# Reading a stability limit from dipole eigenvalues

Polar molecules standing upright in a monolayer weaken one another: each sits in a field from its neighbours that opposes its own moment. How much of the isolated moment $\mu_0$ can be lost before the uniform layer becomes unstable? The curves below don't show that fraction, but two heights and a ruler give it.

They are calculated for point dipoles on an infinite square lattice of constant $a$. Each eigenvalue $\lambda$ of the dipole coupling $T$, plotted as $\lambda a^3$, gives the neighbours' field per unit moment, in units of $1/4\pi\varepsilon_0$, for a wave-like pattern of moments. Positive $\lambda$ means that the field reinforces the pattern; negative $\lambda$ means that it opposes it.

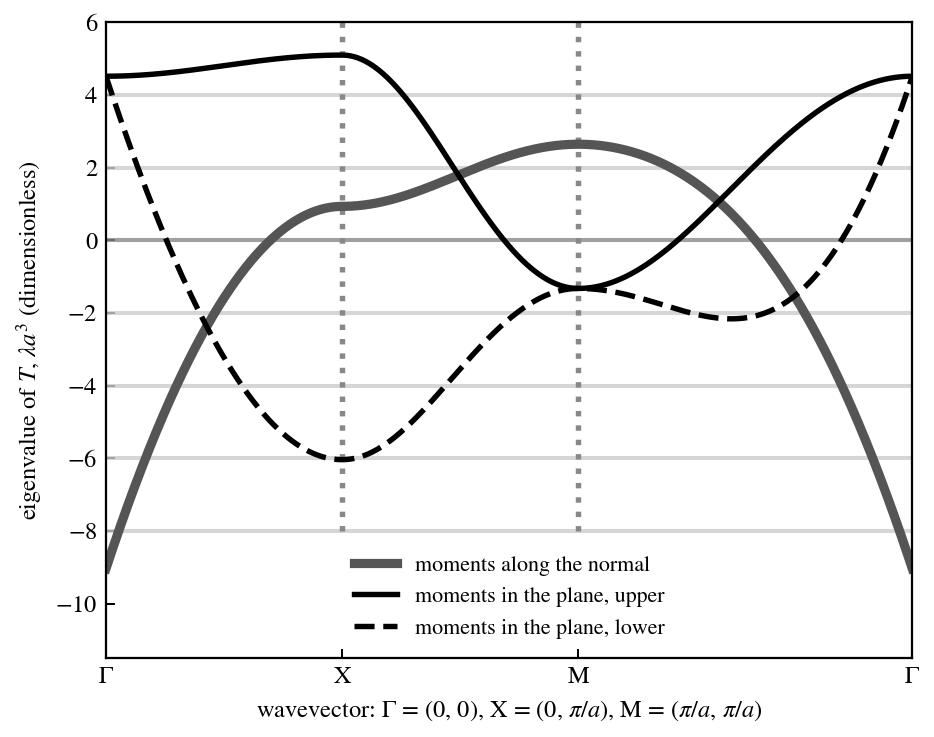

## Add the molecule as a horizontal line

The curves contain only the lattice. The molecule enters through its polarizability volume $\alpha$, taken as isotropic and linear. Deforming it costs energy in proportion to $1/\alpha$, while the coupling returns $\lambda$, so a pattern has stiffness $1/\alpha-\lambda$.

Lay a ruler across the plot at height $h=a^3/\alpha$. Its vertical distance above a curve is the stiffness of that pattern, in units of $1/a^3$. Compressing the layer lowers the ruler, and the uniform state is stable as long as the ruler clears every curve.

It first touches the solid black curve at X, near 5.1. (A scan of the whole Brillouin zone finds nothing higher off this path.) The limit is therefore $\alpha/a^3\approx1/5.1\approx0.20$. The pattern that goes soft has in-plane moments, parallel within each row and reversed from one row to the next, although the permanent moments are held upright.

## Turn two distances into a moment

The upright moments themselves form a uniform pattern, so their eigenvalue $\lambda_\Gamma$ is read where the thick grey curve meets $\Gamma$: $\lambda_\Gamma a^3\approx-9.0$. Balancing the molecule's response against the neighbours' field gives the total moment $\mu$:

$$\frac{\mu}{\mu_0}=\frac{h}{h-\lambda_\Gamma a^3}$$

On the plot, this is the ruler's height above zero divided by its height above the grey endpoint. At the limit,

$$\frac{\mu}{\mu_0}\approx\frac{5.1}{5.1+9.0}\approx0.36.$$

A stable layer of such molecules thus keeps more than about a third of the isolated moment, whatever the values of $\alpha$ and $a$ separately. For real molecules the limit falls at spacings comparable to their size, where point dipoles fail, so treat 0.36 as a property of the model.

Now let the molecules polarize only along the normal. Both black curves drop out, and the ruler can sink until it rests on the grey maximum at M. Read that height and repeat the division: you should find between a fifth and a quarter. Removing the in-plane response lets the layer survive closer packing, and so a deeper loss of moment.